Student: Here is my question. A metal such as gadolinium stands in a beam of hot neutrons of wavelength λ₀ = 0.5 Å, and I suppose that one of its isotopes has a single nuclear level near the beam energy. How do the scattering length and the absorption respond if I change the wavelength, the isotope content, the width of the level or its position? My answer so far is that the scattering length is a constant and that absorption goes as 1/v, with v the neutron speed.

Lecturer: We shall predict each response and then calculate it, for a model metal with assumed parameters. The numbers will belong to that model and not to gadolinium. First the premises. The nuclei are fixed and at rest, their spins are unpolarised, the isotopes are mixed at random, and the scattering is s-wave. A neutron of mass m has wave number k = 2π/λ, speed v = ħk/m and energy E = ħ²k²/(2m). With the time factor exp(−iEt/ħ), the wave around a nucleus is exp(ikz) − b exp(ikr)/r. This defines the scattering length, which I write b = b′ − ib″. If the nucleus multiplies the outgoing s-wave by a factor S, then

b = (1 − S)/(2ik).   (1)

Student: And where does the level come in?

Lecturer: Let the resonant isotope have atom fraction p and spin I, and let the level of the compound nucleus have energy Eᵣ and spin J, equal to I + 1/2 or I − 1/2. Counting spin states, a fraction g = (2J + 1)/[2(2I + 1)] of the encounters with that isotope have the spin of the level. For these we use the single-level Breit–Wigner formula,

S = exp(−2ikR) [1 − iΓₙ/(Δ + iΓ/2)],   (2)

with Δ = E − Eᵣ and Γ = Γₙ + Γₐ. Here Γₙ is the width for giving the neutron back, Γₐ is the width for absorbing it, taken constant, and R is the real length that describes potential scattering. All other encounters have S = exp(−2ikR), with the same R. By the golden rule Γₙ is proportional to the density of final neutron states, which goes as k² dk/dE and hence as k. We take the matrix element constant, so Γₙ/k is a constant.

Student: Then I average (1), giving the resonant encounters the weight pg:

b = [1 − exp(−2ikR)]/(2ik) + pg exp(−2ikR) (Γₙ/2k)/(Δ + iΓ/2).   (3)

Lecturer: Yes. For kR ≪ 1 the first term becomes R and the phase factor in the second becomes 1:

b = R + pg (Γₙ/2k)/(E − Eᵣ + iΓ/2).   (4)

Now add the premise Γₙ ≪ Γₐ and replace Γ by Γₐ. Define a detuning x = 2(E − Eᵣ)/Γₐ and a length A = pgΓₙ/(kΓₐ), which does not depend on energy. Then b = R + A/(x + i), or

b′ = R + Ax/(1 + x²),   b″ = A/(1 + x²).   (5)

So b″ is positive, even in x, and peaks at the value A. The resonant part of b′ is odd in x: positive above the level and negative below it.

Student: I expect you will now quote the optical theorem and call 4πb″/k the absorption cross section. I object. That theorem gives the total cross section.

Lecturer: It does. In one spin channel the scattering cross section is σₛ = (π/k²)|1 − S|², and the absorption cross section, from the flux missing in the outgoing wave, is σₐ = (π/k²)(1 − |S|²). Their sum is (2π/k²)(1 − Re S), which by (1) equals −(4π/k) Im b. Being linear in b, this relation holds for the average (3). But we dropped terms on the way to (5), so let us find the absorption directly. Equation (2) gives 1 − |S|² = ΓₙΓₐ/(Δ² + Γ²/4), and the other encounters absorb nothing. Per atom,

σₐ = pg (π/k²) ΓₙΓₐ/(Δ² + Γ²/4).   (6)

Replace Γ by Γₐ once more and compare with (5):

σₐ = 4πb″/k = 2λb″.   (7)

The ratio of (6) to (7) is (Δ² + Γₐ²/4)/(Δ² + Γ²/4), which lies between (Γₐ/Γ)² and 1. Thus the b″ of (5) is the absorptive part of the scattering length, and that is what I mean by b″ from here on.

Student: How do the two parts act on a beam in the metal?

Lecturer: Through the refractive index. For N atoms per unit volume, away from Bragg reflections and with |n − 1| ≪ 1, the forward-scattering law is

n = 1 − 2πNb/k² = 1 − Nλ²(b′ − ib″)/(2π).   (8)

The real part of n is below 1 when b′ is positive. The imaginary part damps the intensity as exp(−2kz Im n), and 2k Im n = 4πNb″/k = Nσₐ. The absorption length is therefore ℓ = 1/(Nσₐ).

Student: Give me the model, then, and show me that your small quantities are small.

Lecturer: I assume Eᵣ = 60 meV, Γₐ = 100 meV, Γₙ = 0.5 meV at E = Eᵣ, R = 7.0 fm, p = 0.2 and N = 3 × 10²² cm⁻³. I also assume I = 1.5 and J = 2, so that g = 5/8. These give A = 11.6 fm.

At λ₀ the energy is E₀ = 327 meV and the detuning is x₀ = 5.34, so we start in the upper wing of the resonance. There kR = 8.80 × 10⁻⁴ and Γₙ/Γₐ = 0.0117. Both fall as the wavelength grows, and we shall not go below λ₀. Equations (5) and (7) give

b′ = 9.10 fm,   b″ = 0.393 fm,   σₐ = 392.9 barn,   ℓ = 0.848 mm,

where 1 barn = 10⁻²⁸ m². As for your objection, the unreduced formula (6) gives σₐ = 392.6 barn, and the averaged scattering cross section is σₛ = 14.4 barn. The optical theorem applied to (3) gives their sum, 407.0 barn. Calling that the absorption would overstate it by 3.7 percent.

Student: First change, then. I double the wavelength to 1 Å. The speed halves, so I say the absorption doubles.

Lecturer: By (7) that would need b″ to stay the same. Reason it through first. Doubling λ divides the energy by four, to 81.8 meV, and brings the detuning down to x₁ = 0.436. You have moved from the wing nearly to the peak, so b″ rises and the absorption grows by more than a factor 2. Since b″ cannot exceed A, the factor is at most 2(1 + x₀²) = 59.1. With x₁ below 1, it must be more than half of that limit.

Student: And b′? We are closer to the level, but the resonant part of b′ vanishes on the level. It could go either way.

Lecturer: The function x/(1 + x²) takes the same value at x and at 1/x, and for positive x it is larger between these two points. So b′ rises if x₁ lies between 1/x₀ = 0.187 and x₀, and it does. Now calculate: b′ = 11.3 fm, b″ = 9.76 fm and σₐ = 1.95 × 10⁴ barn. The absorption has grown by a factor of 49.7.

Student: That was a large step. Surely 1/v describes a small one.

Lecturer: Define the local exponent q = d ln σₐ/d ln λ, for which the 1/v law means q = 1. We have σₐ ∝ λ/(1 + x²), and E ∝ 1/λ² gives dx/d ln λ = −4E/Γₐ. Hence

q = 1 + 8Ex/[Γₐ(1 + x²)].   (9)

Above the level q exceeds 1, and below the level it is less than 1. At λ₀ it is 5.73. Lengthening the wavelength by 1 percent should raise the absorption by about 5.7 percent, and recalculating from (5) and (7) gives 5.9 percent. A small step does not rescue your rule, because b″ has a slope of its own.

Student: Then where is the 1/v law? Second change: I go to cold neutrons, at 10 Å.

Lecturer: That is where to look. The energy cannot be negative, so the detuning cannot fall below xₘᵢₙ = −2Eᵣ/Γₐ, which is −1.2 here. For E ≪ Γₐ the detuning hardly differs from xₘᵢₙ, so b″ approaches the constant A/(1 + xₘᵢₙ²) = 4.76 fm. Equation (7) then makes σₐ proportional to λ, which is the 1/v law. Equivalently, the absorption rate Nσₐv = 4πħNb″/m approaches a constant, 1.13 × 10⁸ per second in our model, whatever the speed.

To predict the size, put xₘᵢₙ in place of the new detuning. The absorption should exceed its starting value by a factor near (λ/λ₀)(1 + x₀²)/(1 + xₘᵢₙ²) = 242. And since we have crossed to the lower side of the level, b′ must fall below R.

Student: I get E = 0.818 meV and x = −1.18. Then b′ = 1.27 fm, b″ = 4.84 fm and σₐ = 9.67 × 10⁴ barn, a factor of 246. But "hardly differs" is not a criterion. How close are we to the law?

Lecturer: Since (1 − |x|)² ≥ 0, we have 2|x|/(1 + x²) ≤ 1, and (9) gives

|q − 1| ≤ 4E/Γₐ.   (10)

This bound holds wherever the level lies. At 10 Å it is 0.0327, and it shrinks at longer wavelengths. Because x is negative, q is below 1. If you now double the wavelength to 20 Å, the absorption must therefore grow by a factor between 1.955 and 2. The calculation gives 1.976. The doubling that you expected at the start takes place here, where b″ is nearly constant.

Student: I notice that b′ stayed positive. I thought a resonance made the scattering length negative below the level.

Lecturer: It makes the resonant part negative, and that part has to overcome R. The function x/(1 + x²) has its least value, −1/2, at x = −1. The neutron can reach that detuning if Eᵣ > Γₐ/2, as in our model. The least value of b′ is then R − A/2, and a range of negative b′ exists if and only if

A > 2R.   (11)

We have R − A/2 = 1.19 fm, so b′ is positive at every wavelength considered.

Student: Then my third change is to enrich the metal. I double p to 0.4, with N the same.

Lecturer: The fraction p enters A and leaves x alone. At any fixed wavelength b″ and σₐ double, ℓ halves, and b′ − R doubles. So the sign of the response of b′ depends on the side of the level: b′ rises at λ₀ and falls for the cold neutrons. Condition (11) is met once p exceeds the starting fraction multiplied by 2R/A, which makes 0.241. Your new fraction is above that, so there must be a sign change somewhere.

Student: At λ₀ I find b′ = 11.2 fm and σₐ = 786 barn. At 10 Å, b′ goes from 1.27 fm to −4.45 fm. Where does it pass through zero?

Lecturer: Setting b′ = 0 in (5) gives Rx² + Ax + R = 0, so

x = [−A ± √(A² − 4R²)]/(2R).   (12)

With the new A = 23.2 fm the roots are −0.335 and −2.98, and b′ is negative between them. The second root lies below xₘᵢₙ and corresponds to no neutron energy. The first corresponds to E = 43.2 meV, or λ = 1.38 Å. In the enriched model metal b′ is negative at all longer wavelengths.

Doubling p doubles b″ and b′ − R, as you can see in the plot of (5) against wavelength for p = 0.2 and p = 0.4, with Eᵣ, Γₐ, Γₙ/k and R held fixed. For both fractions b″ peaks and b′ falls through R on the level, at λ = 1.17 Å, but only the enriched b′ goes on through zero, at 1.38 Å. At long wavelengths all four curves flatten, and the nearly constant b″ there is the 1/v law.

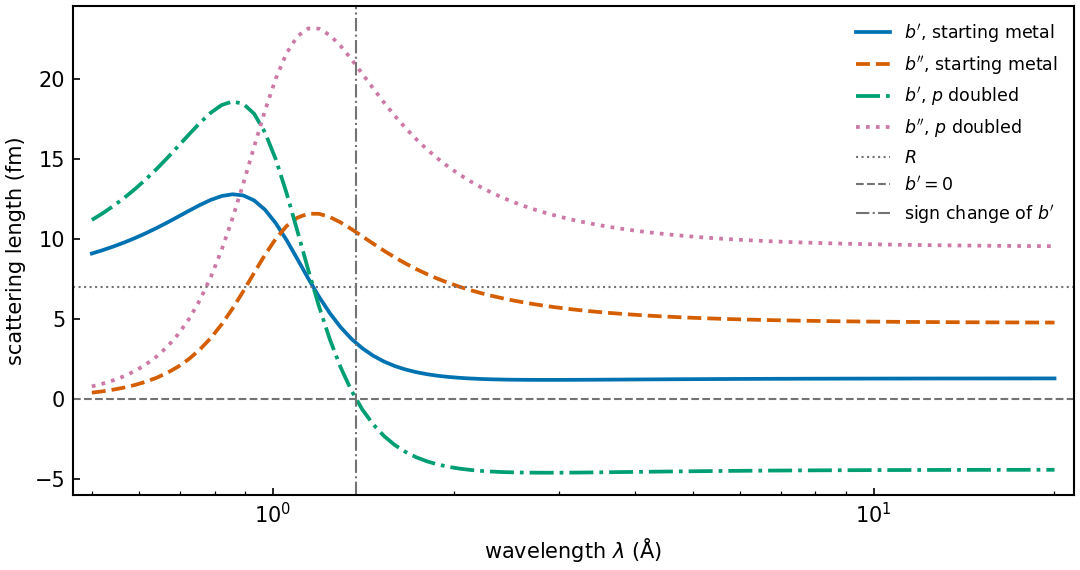

Student: A negative length bothers me. Does the metal then amplify the beam?

Lecturer: No. In (8) the damping comes from b″, which is positive on both sides of the level. The sign of b′ decides whether the phase of the wave advances more slowly or more quickly with distance than in vacuum. At 10 Å the enrichment takes Re n − 1 from −6.08 × 10⁻⁶ to 2.13 × 10⁻⁵. The real part of the index passes from below 1 to above 1, while the damping doubles.

Student: Fourth change. I return to the starting composition and to λ₀, and I double the absorption width Γₐ, keeping Eᵣ and Γₙ/k fixed. The peak height A contains 1/Γₐ, so I predict half the absorption.

Lecturer: That would be right on the peak, but we are in the wing. With Γ replaced by Γₐ, equation (6) depends on that width through Γₐ/(Δ² + Γₐ²/4). Near the level the width controls the denominator, and the absorption goes as 1/Γₐ. Far from the level the detuning controls the denominator, and the absorption goes as Γₐ. At λ₀ I therefore predict a rise, by somewhat less than a factor 2. The resonant part of b′ depends on the width through Δ/(Δ² + Γₐ²/4), so it should fall a little.

To calculate, note that both A and x are halved. In terms of the original x, equation (5) gives

new b″/old b″ = 2(1 + x²)/(4 + x²),
new (b′ − R)/old (b′ − R) = (1 + x²)/(4 + x²).   (13)

The first ratio exceeds 1 when x² > 2 and is less than 1 when x² < 2.

Student: At λ₀ the absorption is multiplied by 1.82, to 713 barn. The resonant part of b′ is multiplied by 0.908, which leaves b′ = 8.91 fm. And at 1 Å, where x² is below 2, the same change multiplies the absorption by 0.568. So I had the right sign for the wrong wavelength.

Lecturer: Yes. Widening the level lowers the peak of b″ and raises its wings, and for a doubling of the width the old and new curves cross at x = ±√2.

Student: Fifth and last. I restore the width and move the level to the other side of the beam energy, at the same distance. Its energy becomes 2E₀ − Eᵣ = 594 meV. The neutron now lacks the energy to reach the level, so I expect far less absorption.

Lecturer: Say what you hold fixed. Keep Γₙ/k, so that A is unchanged and the whole effect is x → −x. Equation (5) contains no threshold at the level: b″ is even in x, so the absorption at λ₀ does not change at all. The resonant part of b′ is odd and reverses its sign. Thus b′ falls by twice that part, 2Ax₀/(1 + x₀²) = 4.20 fm, from 9.10 fm to 4.90 fm.

Student: So absorption cannot tell me on which side the level lies?

Lecturer: Its value at one wavelength cannot, but its slope can. The second term of (9) is odd in x, so q changes from 5.73 to 2 − 5.73 = −3.73. With the level above the beam energy, a slightly longer wavelength takes the neutron farther from it, and here b″ falls faster than λ grows. The slightly slower neutrons are absorbed less, opposite to the 1/v law.

Student: And could b′ be negative for the hot neutrons themselves, with the level up there?

Lecturer: It requires Ax₀/(1 + x₀²) > R. Since A is proportional to p, this means p > 0.667. For the pure isotope, p = 1, the result at λ₀ is b′ = −3.50 fm.

Here are the five changes together. Each is made alone, from the starting case, and the wavelength is λ₀ unless another is given.

Case | b′ (fm) | b″ (fm) | σₐ (barn) | ℓ (mm)
Starting case | 9.10 | 0.393 | 393 | 0.848
λ = 1 Å | 11.3 | 9.76 | 1.95 × 10⁴ | 0.0171
λ = 10 Å | 1.27 | 4.84 | 9.67 × 10⁴ | 0.00345
p doubled | 11.2 | 0.786 | 786 | 0.424
Γₐ doubled | 8.91 | 0.713 | 713 | 0.467
Level moved above the beam energy | 4.90 | 0.393 | 393 | 0.848

Student: Then I correct my answer. For one s-wave level of fixed nuclei, with kR ≪ 1 and Γₙ ≪ Γₐ, I ask what a change does to A and to x, and read the response from b = R + A/(x + i). The real part lies below R when the energy is below the level, and it is negative where A|x|/(1 + x²) then exceeds R. The absorption cross section is 2λb″, and it follows the 1/v law where b″ is constant, for which E ≪ Γₐ is sufficient.